Nuclear magnetic shielding in hydrogen-like ions: a five-function model

1. Statement

An electron of charge −e is bound in the 1s state to a point nucleus of charge Ze, fixed at the origin. The nucleus carries a point magnetic dipole μ, and a uniform field B is applied; both point along z. The units are Gaussian with ħ = m = c = 1, where m is the electron mass, so that e² = α. Throughout,

a = Zα,  γ = √(1 − a²).

The shielding constant σ is defined by writing the part of the electron's energy that is bilinear in μ and B as σμB. Together with the energy −μB of the bare dipole this gives −μB(1 − σ).

(A) For a Dirac electron and a < √3/2,

σ = (αa/3) [2/3 + 8a²/(3γ(2γ − 1)) + 2(2 + γ)/(9(1 + γ))].  (1)

Its expansion in a is

σ = (αa/3) [1 + (97/36)a² + (289/72)a⁴ + …].  (2)

The leading term σ_L = αa/3 is called the Lamb term. A model made of the ground state and four further radial functions gives (1), and its result equals the sum over the complete Dirac spectrum.

(B) The Lamb term comes from the negative-energy states. A model with three levels, the ground state and two levels of negative energy, gives

σ₃ = (αa/3) · 2γ²/(3γ − 1) = (αa/3) [1 − a²/4 + …].  (3)

(C) The self-energy of the electron, taken for non-relativistic orbital motion in the dipole approximation and to logarithmic accuracy, adds

δσ = (8/(9π)) α² a³ ln(a⁻²).  (4)

2. Reduction to two radial sums

Let s be the vector of Pauli matrices, v the vector of Dirac matrices with s in both off-diagonal blocks, and β the matrix with diagonal blocks 1 and −1. The Hamiltonian is v·(p + eA) + β − a/r. With n the radial unit vector and ẑ the unit vector along z, the vector potential A is the sum of

A_B = (Br/2) ẑ × n  and  A_μ = (μ/r²) ẑ × n.

The two perturbations are therefore (eB/2) r U and eμU/r², with the same angular operator U = v·(ẑ × n). The Hamiltonian is linear in A, so the bilinear energy is the cross term of second-order perturbation theory.

A field-free state is written with upper component (G/r)Ω and lower component −i(F/r)(s·n)Ω. Here Ω is a normalised spin-angular function with Dirac quantum number κ, which is −1 for s₁/₂ and 2 for d₃/₂. The radial Hamiltonian acts on the pair (G, F) as

h = τ_z + (κ/r) τ_x + J d/dr − a/r,  (5)

where τ_z(G, F) = (G, −F), τ_x(G, F) = (F, G) and J(G, F) = (−F, G). The scalar product of two pairs is ∫(G₁G₂ + F₁F₂) dr. The ground state u₀ has κ = −1, energy γ and an Ω that is independent of direction.

The product rule of the Pauli matrices shows that U exchanges G and F and replaces Ω by

(n_z s·n − s_z)Ω = −(2/3) s_z Ω + (n_z s·n − s_z/3)Ω.

For the ground state the first part on the right is an s₁/₂ function of squared norm 4/9. The second part has orbital angular momentum 2, and it is a d₃/₂ function because a vector operator cannot take j = 1/2 to j = 5/2. Its squared norm is the angular average of n_z²/3 + 1/9, which is 2/9. Both weights hold for either spin direction.

The cross term carries the factor 2(eB/2)(eμ) = αμB. Hence

σ = α (4S_s + 2S_d)/9,  (6)

where S_s and S_d are the values, for κ = −1 and κ = 2, of

S = Σ_k ⟨X|k⟩⟨k|Y⟩/(γ − E_k),  X = r τ_x u₀,  Y = τ_x u₀/r².  (7)

The sum runs over all eigenstates k of h other than the ground state: the bound states and the continua of positive and negative energy. X is the source due to the uniform field and Y the source due to the dipole. Equations (6) and (7) are the general statement with which the models are compared.

3. The five-function model

Put cos θ = γ and sin θ = a, and define the orthonormal constant pairs

e₀ = (cos(θ/2), −sin(θ/2)),  e₁ = (sin(θ/2), cos(θ/2)).

Let φ(r) be proportional to r^γ exp(−ar), with ∫φ² dr = 1. The symbol [p; q] stands for the radial function φ(r)(p(r)e₀ + q(r)e₁). The scalar product of [p₁; q₁] and [p₂; q₂] is ⟨p₁p₂ + q₁q₂⟩, where the brackets denote the average with weight φ². Euler's gamma integral gives

⟨r⟩ = (2γ + 1)/(2a),  ⟨r²⟩ = (2γ + 1)(γ + 1)/(2a²),
⟨1/r⟩ = a/γ,  ⟨1/r²⟩ = 2a²/(γ(2γ − 1)).  (8)

The last average is finite for γ > 1/2, which is the condition a < √3/2 of statement (A).

The matrices in (5) act on the new pairs as follows:

τ_z e₀ = γe₀ + ae₁,  τ_z e₁ = ae₀ − γe₁,
τ_x e₀ = −ae₀ + γe₁,  τ_x e₁ = γe₀ + ae₁,
J e₀ = e₁,  J e₁ = −e₀.

With φ′/φ = γ/r − a, where a prime denotes d/dr, the operator K = γ − h becomes K[p; q] = [P; Q], with

P = q′ − (2a + (κ − 1)γ/r) q + (κ + 1)a p/r,
Q = −p′ − (κ + 1)γ p/r + (2γ + (1 − κ)a/r) q.  (9)

For κ = −1 this gives K[1; 0] = 0, so u₀ = [1; 0]. The sources are

X = [−ar; γr],  Y = [−a/r²; γ/r²].  (10)

The model consists of u₀ and two functions in each channel:

s₁/₂:  f₁ = [ar − γ − 1/2; 0],  f₂ = [0; r],
d₃/₂:  f₃ = [1/r + η; 0],  f₄ = [0; 1/r],  (11)

with η = 2a/(3(1 + γ)). By (8), f₁ and f₂ are orthogonal to u₀, and they are orthogonal to each other.

The model's response to the uniform field in the s₁/₂ channel is w_s = c₁f₁ + c₂f₂. Its response to the dipole in the d₃/₂ channel is w_d = c₃f₃ + c₄f₄. The amplitudes are to satisfy

K w_s = X − ⟨u₀|X⟩u₀,  K w_d = Y,  (12)

and the model's values of the two sums are ⟨w_s|Y⟩ and ⟨X|w_d⟩.

The s₁/₂ channel. Equation (9) with κ = −1 gives

K f₁ = [0; −a],  K f₂ = [2γ + 1 − 2ar; 2γr + 2a].

Since ⟨u₀|X⟩ = −(γ + 1/2), the right side of the first equation (12) is [γ + 1/2 − ar; γr]. The first component requires c₂ = 1/2, and the second then requires c₁ = 1. Thus

w_s = f₁ + f₂/2  (13)

satisfies the equation at every r. From (8) and (10), ⟨f₂|Y⟩ = a and ⟨f₁|Y⟩ = D, where

D = 2a³/(γ(2γ − 1)).

The result for this channel is

S_s = a/2 + D.  (14)

The d₃/₂ channel. Equation (9) with κ = 2 gives

K f₃ = [3a/r² + 3aη/r; (1 − 3γ)/r² − 3γη/r],
K f₄ = [−(1 + γ)/r² − 2a/r; −a/r² + 2γ/r].

Matching the terms in 1/r² with Y requires

3a c₃ − (1 + γ)c₄ = −a,  (1 − 3γ)c₃ − a c₄ = γ,

whose solution is

c₃ = −1/2,  c₄ = −a/(2(1 + γ)).  (15)

The terms in 1/r cancel in both components if 3ηc₃ = 2c₄, and the value of η in (11) meets this condition. The second equation (12) therefore also holds at every r. The scalar product with X is −ac₃(1 + η⟨r⟩) + γc₄, so that

S_d = a(2 + γ)/(3(1 + γ)).  (16)

Inserting (14) and (16) in (6) gives (1). The expansions

1/(γ(2γ − 1)) = 1 + (3/2)a² + …,
(2 + γ)/(1 + γ) = 3/2 + a²/8 + a⁴/16 + …

then give (2). The s₁/₂ channel supplies 2/3 of the Lamb term and the d₃/₂ channel 1/3. Their shares in the next coefficient are 8/3 and 1/36, which add up to 97/36.

4. Equality with the complete sum

Let k be any eigenstate of h that occurs in (7). Take its scalar product with (12) and move K onto k by partial integration. The boundary term at infinity vanishes through the factor exp(−ar). At the origin the eigenstate behaves as r raised to the power √(κ² − a²), while w_s behaves as r^γ and w_d as r^(γ − 1). The products tend to zero in both channels, so this boundary term vanishes too. It follows that

⟨k|X⟩ = (γ − E_k)⟨k|w_s⟩  for κ = −1,
⟨k|Y⟩ = (γ − E_k)⟨k|w_d⟩  for κ = 2.

These factors cancel the denominators in (7). In the s₁/₂ channel the omitted ground-state term can be restored, because ⟨w_s|u₀⟩ = 0. Completeness of the eigenstates then gives S_s = ⟨w_s|Y⟩ and S_d = ⟨X|w_d⟩, which are the model's values. The five functions thus reproduce the sum over all bound and continuum states for every a < √3/2. This proves (A).

5. Levels and the origin of the Lamb term

Three levels. Keep u₀ and, in each channel, the single function [0; r]. By (8) and (9) the expectation value of K in this function is

2γ + (1 − κ)a⟨r⟩/⟨r²⟩ = 2γ + (1 − κ)(1 − γ).

The two levels therefore lie at

E_s = γ − 2,  E_d = 1 − 2γ.  (17)

Both are negative for γ > 1/2, and both tend to −1 as a → 0. For the normalised function the numerator in (7) is γ²⟨1/r⟩ = γa in either channel. The denominators are 2 and 3γ − 1, so (6) becomes

σ₃ = (α/9) [2γa + 2γa/(3γ − 1)],

which is (3). These two negative-energy levels give the whole Lamb term. Since 2γ² − (3γ − 1) = −(2γ − 1)(1 − γ), the value σ₃ lies below σ_L for 1/2 < γ < 1, and its a² coefficient is −1/4 in place of 97/36.

The complete spectrum. At leading order in a, the source X has a lower component alone and contains momenta of order a. At such momenta and at this order, the negative-energy states have energy −1 and span the functions with a lower component alone. Their denominators in (7) equal 2, and closure gives for their contribution

⟨X|Y⟩/2 = ⟨1/r⟩/2 → a/2

in each channel. By (6) this is σ_L. Equation (1) has the same leading term, so the positive-energy states contribute nothing at order αa. This proves (B).

The s₁/₂ levels of the five-function model. The squared norms of f₁ and f₂ are

N² = (2γ + 1)/4  and  4N²/t²,  with t = √(2(1 − γ)).

In the normalised pair, the expressions for Kf₁ and Kf₂ give the matrix elements

h₁₁ = γ,  h₂₂ = γ − 2,  h₁₂ = h₂₁ = t.

Neither function couples to u₀, which is an eigenstate of h orthogonal to both. The eigenvalues are

E± = γ − 1 ± R,  R = √(1 + t²) = √(3 − 2γ).  (18)

As a → 0 they tend to +1 and −1. The projectors on the two levels are (1 ± M/R)/2, where M is the matrix with rows (1, t) and (t, −1).

In the same pair, w_s has the components N(1, 1/t), and the projection of Y has the components (D, at/2)/N. The contribution of a level to S_s is the matrix element of its projector between these two vectors:

S₊ = ((2 + R)/(2R)) [D + a(R − 1)/2] = (27/8)a³ + …,
S₋ = ((2 − R)/(2R)) [a(1 + R)/2 − D] = a/2 − (11/8)a³ + ….  (19)

The negative-energy level carries the term a/2, and the positive-energy level enters at order a³. The separate values (19) belong to the model's two levels. Their sum is (14), the value for the complete spectrum.

6. The radiative logarithm

For statement (C) the electron is described without spin by

H = Π²/2 − a/r,  Π = p + eA,

with the same A as before. It is coupled to the quantised radiation field in the dipole approximation, with photon energies up to a cutoff Λ that is large compared with the excitation energies. After the mass term of the free electron is removed, the second-order shift is Bethe's expression

ΔE = (2α/(3π)) Σ_k |⟨k|Π|0⟩|² (E_k − E₀) ln(Λ/|E_k − E₀|),

where the states and energies are now those of H.

Logarithmic accuracy means that Λ is taken of order 1, the excitation energies are taken of order a², and each logarithm is replaced by L = ln(a⁻²). Closure then gives

ΔE = (αL/(3π)) ⟨0|C|0⟩,  C = Σ_i [Π_i, [H, Π_i]].  (20)

Let b = curl A be the total magnetic field. The commutator [Π_x, Π_y] = −ie b_z and its cyclic partners lead to

C = 4πa δ³(r) + 2α b² − (e/2)(Π·curl b + curl b·Π).  (21)

The terms of H that are linear in B or in μ are proportional to the orbital angular momentum along z, and they annihilate the 1s state. To the order needed, the state therefore changes through the bilinear term αA_B·A_μ alone. The spherical average of this term is αμB/(3r). Its expectation value in the 1s state is αaμB/3, which is the Lamb term again.

The unperturbed density at the nucleus is ρ(0) = a³/π. Each of the three terms of (21) has a part bilinear in μ and B.

First term. The potential αμB/(3r) changes the Coulomb strength that binds the electron from a to a − αμB/3. This changes ρ(0) by −a²αμB/π. The non-spherical part of αA_B·A_μ admixes a d wave, which vanishes at the origin. Multiplication by 4πa gives −4a³αμB.

Second term. The cross term in 2αb² is 4αB times the z component of the dipole field. The spherical average of that component is the contact field (8π/3)μ δ³(r). The contribution is (32/3)a³αμB.

Third term. The uniform field has no curl, and the dipole gives curl b = 4π curl(μẑ δ³(r)). The bilinear part of the term is −αA_B·curl b. Partial integration, with A_B = 0 at the origin, turns its expectation value into −4παμBρ(0) = −4a³αμB.

The sum of the three contributions is

(−4 + 32/3 − 4) a³αμB = (8/3) a³αμB.

Multiplication by αL/(3π) gives δσ μB with δσ as in (4), which proves (C). Changing Λ by a constant factor adds a term of order α²a³ without a logarithm. The argument thus fixes the coefficient of the logarithm and leaves that constant term undetermined.

7. Numbers for ⁹Be³⁺

For ⁹Be³⁺ the nuclear charge number is Z = 4. Under the premise of a fixed point nucleus, no other nuclear property enters σ. The parameters are a = 0.0291894 and γ = 0.99957390.

In units of mc², the two s₁/₂ levels (18) of the five-function model lie at E₊ = 0.99999991 and E₋ = -1.00085211. The contributions to σ follow from (6), (16) and (19), and are given in parts per million (ppm).

| Part of the five-function model | Contribution (ppm) |
| s₁/₂ level of negative energy | 47.22360 |
| s₁/₂ level of positive energy | 0.27246 |
| d₃/₂ channel | 23.66895 |
| Sum, equal to (1) | 71.16501 |

The three-level model has its negative levels (17) at E_s = -1.000426 and E_d = -0.999148. It gives σ₃ = 70.98668 ppm, against the Lamb term σ_L = 71.00181 ppm.

The Dirac value (1) exceeds the Lamb term by 0.1632 ppm. The series (2) cut off after the a² term gives 71.16481 ppm. It falls short of (1) by 2.07 × 10⁻⁴ ppm, and the a⁴ term of (2) accounts for this difference to within one per cent.

The radiative logarithm is L = 7.068, and (4) gives δσ = 0.00265 ppm. The excess of the Dirac value over the Lamb term is 61.6 times this amount.

The last table compares the ratio σ/σ_L for beryllium with that for two larger charges, each with a fixed point nucleus and without the radiative term.

| Z | Three levels, (3) | 1 + (97/36)a² | Five functions and complete sum, (1) |
| 4 | 0.99979 | 1.00230 | 1.00230 |
| 14 | 0.99739 | 1.02812 | 1.02857 |
| 50 | 0.96685 | 1.35871 | 1.44624 |

In each row the three-level value lies below the Lamb term and the value (1) lies above it. The gap between (1) and the truncated series grows from row to row.

The complete result (1) is compared with the truncated series and the three-level value (3) in the figure, which shows σ/σ_L against Z for a fixed point nucleus without the radiative term. All three curves start from the Lamb term at small Z, but the series rises more slowly than (1) and lies 6.1 per cent below it at Z = 50. The three-level curve bends the other way and stays below the Lamb term, so its two negative-energy levels give the leading term but miss the relativistic increase.

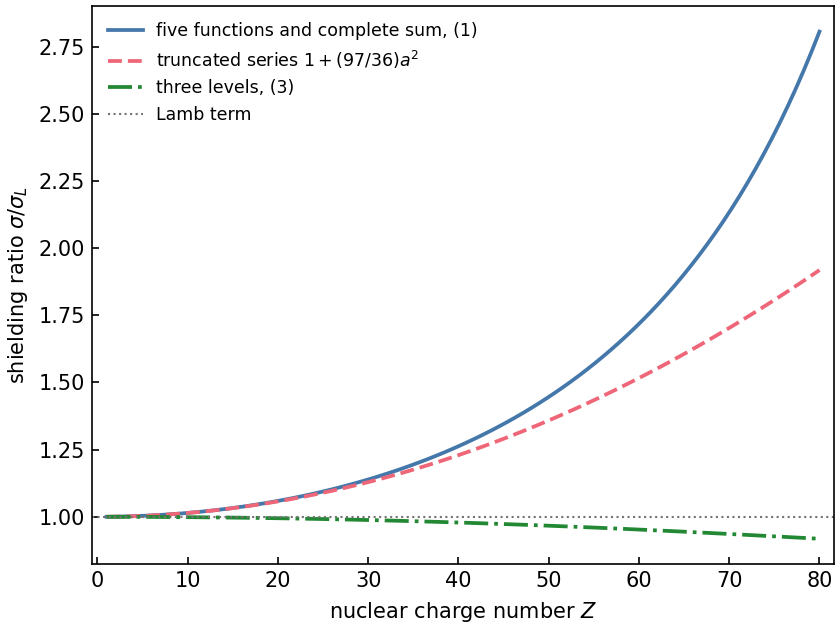

